**Student:** A multilayer reflects from all its interfaces at once. Giving it a single reflection plane sounds like a fiction.

**Lecturer:** It is a definition, so let us state it. Take time dependence $e^{-i\omega t}$ and light entering at the front face $z=0$ towards $+z$. Let $k$ be the normal wavenumber in the stack's mean medium. An ideal mirror at depth $d$, with a reflection phase of its own that does not depend on $k$, adds the round-trip phase $2kd$. Its total phase $\varphi$ therefore obeys

$$d=\frac12\frac{d\varphi}{dk}.$$

For the multilayer we compute the right-hand side at the Bragg centre and call the result the equivalent depth. The mirror then matches the multilayer's phase to first order around that centre.

**Student:** What is the smallest model that has such a slope?

**Lecturer:** Two amplitudes, one forward and one backward. For a scalar wave write

$$E=A(z)e^{ik_Bz}+B(z)e^{-ik_Bz},\qquad \delta=k-k_B,$$

with $k_B=\pi/\Lambda$ for period $\Lambda$. The premises are a lossless stack of thickness $L$, a real coupling constant $\kappa>0$, outer media matched to the mean medium, and no light entering from behind. The coupled-wave equations are

$$A'=i\delta A+i\kappa B,\qquad B'=-i\delta B-i\kappa A,\qquad B(L)=0.$$

With $s=\sqrt{\kappa^2-\delta^2}$, and up to a common factor, the solution is

$$A=s\cosh s(L-z)-i\delta\sinh s(L-z),\qquad B=i\kappa\sinh s(L-z).$$

Substitution confirms both equations. The reflection coefficient at the front face is

$$r=\frac{B(0)}{A(0)}=\frac{i\kappa\sinh sL}{s\cosh sL-i\delta\sinh sL}.$$

For $|\delta|<\kappa$ its phase is

$$\varphi=\frac{\pi}{2}+\arctan\!\left(\frac{\delta\tanh sL}{s}\right).$$

At $\delta=0$ we have $s=\kappa$, so the slope is $\tanh(\kappa L)/\kappa$ and

$$\boxed{d=\frac{\tanh\kappa L}{2\kappa}}\qquad\text{with}\qquad d\to\frac{1}{2\kappa}\ \text{ for }\ \kappa L\to\infty.$$

**Student:** I would have said $1/\kappa$. That is the distance over which the amplitude falls by a factor $e$ in a thick stack.

**Lecturer:** At the Bragg centre it is. But $1/\kappa$ is also the phase slope, and the slope counts the way in and the way out. Halving it gives the depth.

**Student:** You differentiated at fixed $\kappa$. What if $\kappa$ itself changes with $k$?

**Lecturer:** At the centre $r=i\tanh\kappa L$. A change of a real, positive $\kappa$ alters the magnitude of this number and leaves its phase at $\pi/2$. The slope at the centre is therefore unchanged.

**Student:** Then test the other limit. A feeble stack has no reason to reflect near its front.

**Lecturer:** For $\kappa L\to0$ at fixed $L$ the formula gives $d\to L/2$, the middle of the stack.

**Student:** Now let the layers interdiffuse. The stack reflects less, so perhaps the plane moves towards the front?

**Lecturer:** Differentiate at fixed $L$:

$$\frac{\partial d}{\partial\kappa}=\frac{2\kappa L-\sinh 2\kappa L}{4\kappa^2\cosh^2\kappa L}<0,$$

because $\sinh x>x$ for $x>0$. Lower coupling puts the plane deeper.

Take a lossless model of a Mo/Si stack with thickness 280 nm and an assumed coupling constant of 0.01 nm⁻¹ for sharp interfaces. Interdiffusion lowers $\kappa$ by 15 percent throughout, while the period, the thickness and the mean index are held fixed.

| Quantity | Sharp | Interdiffused |
|---|---:|---:|
| $\kappa$ (nm⁻¹) | 0.01 | 0.00850 |
| $\kappa L$ | 2.80 | 2.38 |
| Reflectance at centre, $\tanh^2\kappa L$ | 0.985 | 0.966 |
| $d$ (nm) | 49.63 | 57.82 |
| Thick-stack limit $1/(2\kappa)$ (nm) | 50.00 | 58.82 |

The plane sinks by 8.19 nm. These are the model's numbers, since they rest on the assumed coupling.

**Student:** Dividing by the lowered coupling should multiply the depth by 1.176. Your table gives a smaller factor.

**Lecturer:** It gives 1.165. The first factor belongs to the limit $\kappa L\to\infty$. At finite thickness, $\tanh\kappa L$ falls together with $\kappa$ and offsets part of the increase.

The coupling constant $\kappa$ is varied here for the uniform stack, with the thickness held at 280 nm, and both axes are logarithmic. At strong coupling the depth follows the thick-stack limit $1/(2\kappa)$. As the coupling weakens, the depth falls below that limit and levels off towards the middle of the stack.

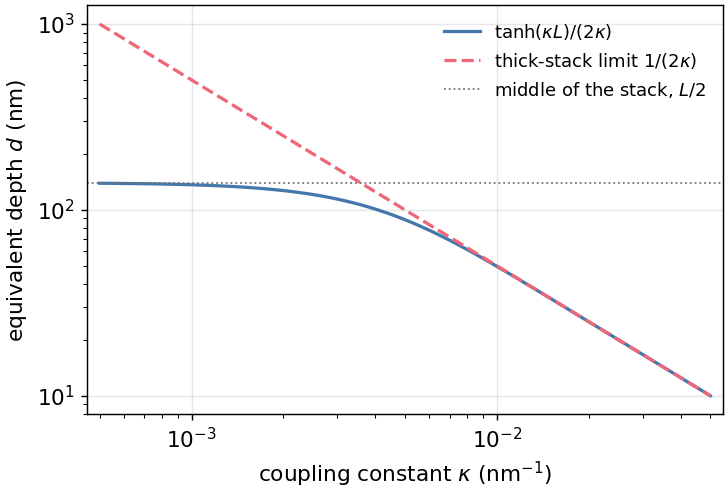

**Student:** Your model has one $\kappa$ for the whole stack. Suppose interdiffusion affects the upper half alone. Is there a general statement?

**Lecturer:** Yes, for any piecewise continuous real profile $\kappa(z)\ge0$ with $U=\int_0^L\kappa\,dz>0$. Let $r(z)=B/A$ be the reflection coefficient of the part from $z$ to $L$. The two wave equations combine into

$$r'=-i\kappa-2i\delta r-i\kappa r^2,\qquad r(L)=0.$$

Define $u(z)=\int_z^L\kappa\,dz'$, so that $u(0)=U$. At $\delta=0$ the solution is $r=i\tanh u$. Now differentiate the equation with respect to $\delta$ and set $\delta=0$. With $w=\partial r/\partial\delta$,

$$w'=2\tanh u+2\kappa w\tanh u.$$

Since $u'=-\kappa$, multiplication by $\cosh^2u$ turns this into

$$\left(w\cosh^2u\right)'=\sinh2u,\qquad w(L)=0.$$

Integrate from $0$ to $L$ to obtain $w(0)$. The phase slope is the imaginary part of $w(0)/r(0)$, and half of it is

$$d=\frac{1}{\sinh2U}\int_0^L\sinh\bigl(2u(z)\bigr)\,dz.$$

**Student:** And the two-amplitude model with constant $\kappa$ has to come out of that.

**Lecturer:** It does. Put $u=\kappa(L-z)$:

$$d=\frac{\cosh2\kappa L-1}{2\kappa\sinh2\kappa L}=\frac{\tanh\kappa L}{2\kappa}.$$

So the uniform model agrees with the general statement at every thickness. For your half-diffused stack, call the upper coupling $\kappa_1$ and the lower one $\kappa_0$. Then $U=(\kappa_1+\kappa_0)L/2$, and integrating over each half gives

$$d=\frac{1}{\sinh2U}\left[\frac{\cosh2U-\cosh\kappa_0L}{2\kappa_1}+\frac{\cosh\kappa_0L-1}{2\kappa_0}\right].$$

With the values from the table this is 57.44 nm. Interdiffusion in the upper half alone produces 95.4 percent of the shift found for the fully interdiffused stack.

**Student:** Does a reflected beam show where this plane lies?

**Lecturer:** At oblique incidence, yes. Consider a beam of fixed frequency, with in-plane wavenumber $k_x$ and angle $\theta$ to the normal in the mean medium. Let its angular spread be small enough for the phase to be linear across it. The stationary-phase condition puts the centre of the reflected beam on the front face at a distance

$$\Delta x=-\frac{d\varphi}{dk_x}=2d\,\frac{k_x}{k}=2d\tan\theta$$

from the point of entry. Here $k=\sqrt{q^2-k_x^2}$, where $q$ is the total wavenumber in the mean medium, and the beam is centred on the Bragg condition. At $\theta=$ 6° the displacement is 10.4 nm for the sharp stack and 12.2 nm for the interdiffused one. The centre of such a beam thus returns to the front face at a point that depends on $\kappa$.

**Student:** So the plane stands for a phase slope expressed as a length.

**Lecturer:** Yes, and in the uniform lossless stack that length is $\tanh(\kappa L)/(2\kappa)$.